# Focus error left by scanner levelling over polished topography

## Model and conventions

Let a polished oxide surface have height $h(x)$, where $x$ runs along the scan direction, and let the height be constant across that direction. The exposure slit covers a length $S=2a$ along $x$. When the slit centre is at $x$, the scanner places the plane of best focus at the mean height under the slit,

$$z(x)=\frac{1}{2a}\int_{-a}^{a}h(x+u)\,du, \tag{1}$$

where $u$ is the position within the slit. The slit-centre focus error is

$$e(x)=h(x)-z(x), \tag{2}$$

positive where the surface lies above the focal plane.

A least-squares tilt leaves $e$ unchanged. If the plane $z+mu$ is chosen to minimise $\int_{-a}^{a}[h(x+u)-z-mu]^2\,du$, differentiation with respect to $z$ gives $\int_{-a}^{a}[h(x+u)-z-mu]\,du=0$. The term $mu$ is odd and integrates to zero, so $z$ is again given by (1), and the tilt adds no height at $u=0$.

The topography of interest is a sinusoid of amplitude $A>0$ and period $\Lambda$,

$$h(x)=A\cos kx,\qquad k=\frac{2\pi}{\Lambda},\qquad \theta\equiv ka=\frac{kS}{2}=\frac{\pi S}{\Lambda}. \tag{3}$$

Its peak-to-valley height is twice the amplitude. The quantity sought is the amplitude $E$ of the error $e(x)$.

## First derivation: integrating over the slit

This route finds the motion of the focal plane and subtracts it from the surface. The addition theorem separates the position of the slit from the position within it:

$$h(x+u)=A\cos kx\,\cos ku-A\sin kx\,\sin ku .$$

The second term is odd in $u$ and contributes nothing to (1). The first gives

$$z(x)=\frac{A\cos kx}{2a}\left[\frac{\sin ku}{k}\right]_{-a}^{a}=A\,\frac{\sin\theta}{\theta}\,\cos kx. \tag{4}$$

The focal plane therefore moves with the period of the surface, with its amplitude multiplied by the signed factor $\sin\theta/\theta$. Substitution in (2) gives

$$e(x)=G(\theta)\,A\cos kx,\qquad G(\theta)=1-\frac{\sin\theta}{\theta}, \tag{5}$$

and the amplitude of the slit-centre error is

$$\boxed{E=A\left|1-\frac{\sin(kS/2)}{kS/2}\right|} \tag{6}$$

Because $\sin\theta<\theta$ for $\theta>0$, the residual factor $G$ is positive. Thus $E=AG$, and the error is in phase with the topography: crests lie above the focal plane and troughs below it.

For long periods, insertion of $\sin\theta=\theta-\theta^3/6+O(\theta^5)$ in (5) gives

$$E\simeq\frac{A\theta^2}{6}=\frac{A(kS)^2}{24}\qquad(kS\ll1). \tag{7}$$

In this limit, doubling the period divides the error by four.

## Second derivation: accumulating the curvature

This route expresses the error through the curvature of an arbitrary profile, without calculating the motion of the focal plane. Let $h$ have a continuous second derivative across the slit. Pairing the points $x+u$ and $x-u$ in the definitions (1) and (2) gives

$$e(x)=-\frac{1}{2a}\int_0^a\big[h(x+u)+h(x-u)-2h(x)\big]\,du .$$

Taylor's theorem with integral remainder states that

$$h(x\pm u)=h(x)\pm u\,h'(x)+\int_0^u(u-v)\,h''(x\pm v)\,dv .$$

When the two expansions are added, the slope cancels, and the height is removed by the term $-2h(x)$. What remains is

$$e(x)=-\frac{1}{2a}\int_0^a du\int_0^u(u-v)\big[h''(x+v)+h''(x-v)\big]\,dv .$$

The region of integration is the triangle $0\le v\le u\le a$. Reversing the order and using $\int_v^a(u-v)\,du=(a-v)^2/2$ gives

$$e(x)=-\int_{-a}^{a}K(v)\,h''(x+v)\,dv,\qquad K(v)=\frac{(a-|v|)^2}{4a}. \tag{8}$$

The error is minus a weighted integral of the curvature, with an even, non-negative weight $K$. The odd moments of $K$ vanish. The even moments follow from Euler's beta integral, $\int_0^a(a-v)^2v^{2n}\,dv=\frac{2(2n)!}{(2n+3)!}\,a^{2n+3}$, and are

$$\int_{-a}^{a}K(v)\,v^{2n}\,dv=\frac{(2n)!}{(2n+3)!}\,a^{2n+2}. \tag{9}$$

For $n=0$ the moment is $a^2/6=S^2/24$, and for $n=1$ it is $a^4/60$. Since $K\ge0$, the first of these bounds the error of any such profile:

$$|e(x)|\le\frac{S^2}{24}\,\max_{|v|\le a}|h''(x+v)|. \tag{10}$$

Now suppose that the Taylor series of $h''(x+v)$ in $v$ converges uniformly across the slit. Integrating it term by term in (8), with the moments (9), yields

$$e(x)=-\sum_{n=0}^{\infty}\frac{a^{2n+2}}{(2n+3)!}\,h^{(2n+2)}(x). \tag{11}$$

The sinusoid (3) meets this condition and satisfies $h''=-k^2h$, so $h^{(2n+2)}=(-k^2)^{n+1}h$. Hence

$$e(x)=h(x)\sum_{n=0}^{\infty}\frac{(-1)^n\theta^{2n+2}}{(2n+3)!}=\frac{h(x)}{\theta}\left(\frac{\theta^3}{3!}-\frac{\theta^5}{5!}+\cdots\right).$$

The series in parentheses is $\theta-\sin\theta$. Therefore $e=(1-\sin\theta/\theta)\,h$, whose amplitude is (6), and the first term of the series is (7).

The kernel also bounds the error of the long-period formula. At a crest, (8) reads $G=k^2\int_{-a}^{a}K(v)\cos kv\,dv$. The inequalities $1-k^2v^2/2\le\cos kv\le1$ and the first two moments give

$$\frac{\theta^2}{6}-\frac{\theta^4}{5!}\le G(\theta)\le\frac{\theta^2}{6}. \tag{12}$$

Thus $A(kS)^2/24$ is an upper bound on $E$ at every period, and it exceeds $E$ by at most $A\theta^4/5!$.

## What each route assumes

**Shared premises.** Both routes start from (1) and (2). The height sensor reports the surface that is to be in focus, and the stage follows the reported mean without lag. The averaging window has uniform weight, is centred on the slit and lies wholly on the profile described by $h$. The error is evaluated at the slit centre. Neither route requires $kS$ to be small in order to reach (6).

**Integration over the slit.** The averaging needs an integrable height and uses no derivative of it. The closed form (4) requires a sinusoid across the whole window, and the symmetry of the window removes the term in $\sin kx$. Because (1) is linear, a finite sum of sinusoids is treated by applying (5) to each component and adding the signed errors.

Direct integration also handles a discontinuity. For an upward step of height $H$ at $x=0$, equation (1) gives $z=H(x+a)/2a$ for $0<x<a$. The error is then $e=H(a-x)/2a$, which tends to $H/2$ at the step whatever the slit length.

**Accumulation of curvature.** Equations (8) and (10) need a continuous second derivative, which excludes the step, but they need no periodicity. They apply to any predicted height map along $x$ that has this smoothness. Here the symmetry of the window removes the local slope. The series (11) adds the premise of a uniformly convergent Taylor expansion, and the sinusoidal form enters last, through $h''=-k^2h$.

## Which periods use up the focus budget

Let $B$ be the largest slit-centre error allowed for topography. A sinusoid stays within this budget if $AG(\theta)\le B$, a condition on amplitude and period together.

The derivative of the residual factor is

$$G'(\theta)=\frac{\sin\theta-\theta\cos\theta}{\theta^2}.$$

Its numerator vanishes at $\theta=0$ and has derivative $\theta\sin\theta$, which is positive for $0<\theta<\pi$. So $G$ rises monotonically from 0 to 1 as the period falls from infinity to $S$. At $\Lambda=S$ the slit spans one whole period, the focal plane stands still, and the full amplitude appears as focus error.

For $S/2<\Lambda<S$ the factor $\sin\theta/\theta$ is negative. The focal plane then moves in antiphase to the surface, and $E$ exceeds $A$. At the stationary points $\tan\theta=\theta$, so that $|G-1|=(1+\theta^2)^{-1/2}$, which decreases from each such point to the next. The first positive root, $\theta$ = 4.493, therefore gives the greatest value, $G$ = 1.217, at a period of 0.699 times the slit length. For all $\Lambda\le S$ the bound $|G-1|\le1/\theta\le1/\pi$ holds, and $G\to1$ as the period tends to zero.

At long periods, (12) supplies a sufficient condition for meeting the budget:

$$\Lambda\ge\pi S\sqrt{\frac{A}{6B}}. \tag{13}$$

For a general smooth profile, (10) supplies the corresponding sufficient condition $|h''|\le24B/S^2$.

## KrF exposure over an undulating oxide

Consider a KrF exposure at wavelength $\lambda$ = 248 nm over a model oxide surface with an undulation of period 20 mm. The assumed parameters are an amplitude of 100 nm, a slit length of 8 mm and a numerical aperture NA = 0.7. The model takes as its focus tolerance the Rayleigh quarter-wave value $(\lambda/2)/\mathrm{NA}^2$, which is 253 nm on either side of best focus. An assumed fraction 0.2 of this is allotted to topography, so $B$ = 50.6 nm.

Here $\theta$ = 1.26 and $G$ = 0.243. Equation (6) gives $E$ = 24.3 nm, or 48% of the budget. The long-period formula gives 26.3 nm, and its excess of 2.00 nm lies within the bound of 2.08 nm set by (12). The table compares other periods at the same amplitude and lists the amplitude $B/G$ that would fill the budget.

| $\Lambda$ (mm) | $G$ | $E$ (nm) | $A(kS)^2/24$ (nm) | $B/G$ (nm) |
|---|---|---|---|---|
| 40 | 0.0645 | 6.45 | 6.58 | 785 |
| 20 | 0.243 | 24.3 | 26.3 | 208 |
| 10 | 0.766 | 76.6 | 105 | 66.1 |
| 8 | 1 | 100 | 164 | 50.6 |
| 6 | 1.21 | 121 | 292 | 41.9 |

Solving $AG=B$ on the monotonic branch gives a critical period of 13.2 mm, below the sufficient value of 14.4 mm from (13). Every longer period meets the budget. Every shorter period exceeds it, because $G$ increases up to $\theta=\pi$ and thereafter stays at or above $1-1/\pi$, which is greater than $B/A$ in this model.

How far does the error lie from the budget as the period changes? The plot shows $E$ from (6) and the long-period formula (7) against $\Lambda$ on logarithmic axes, for $A$ = 100 nm and $S$ = 8 mm. As the period shortens, the full result first follows just below (7), rises through $B$ at 13.2 mm and oscillates about $A$ for $\Lambda<S$, staying above the budget, while the long-period formula keeps growing as $\Lambda^{-2}$.

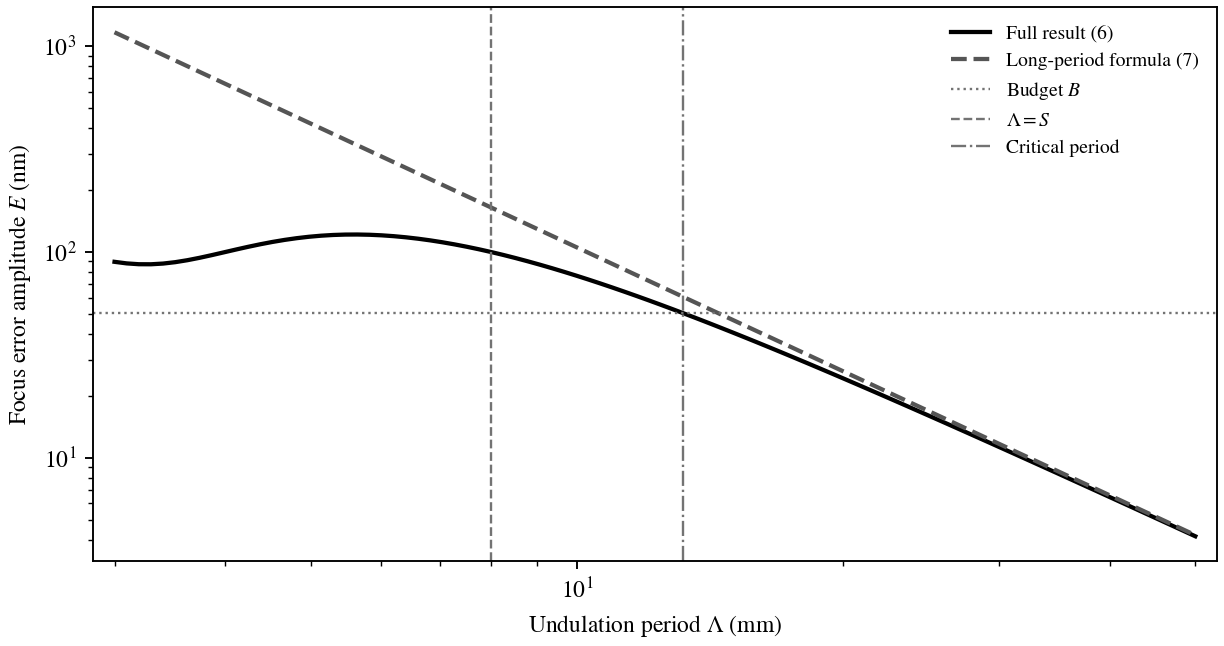

The 20 mm undulation thus meets the slit-centre budget at the assumed amplitude and would fill it at an amplitude of 208 nm. For a smooth, non-periodic profile under the same model scanner, the budget is met by any layout whose polished surface has a curvature of magnitude at most 19.0 nm/mm².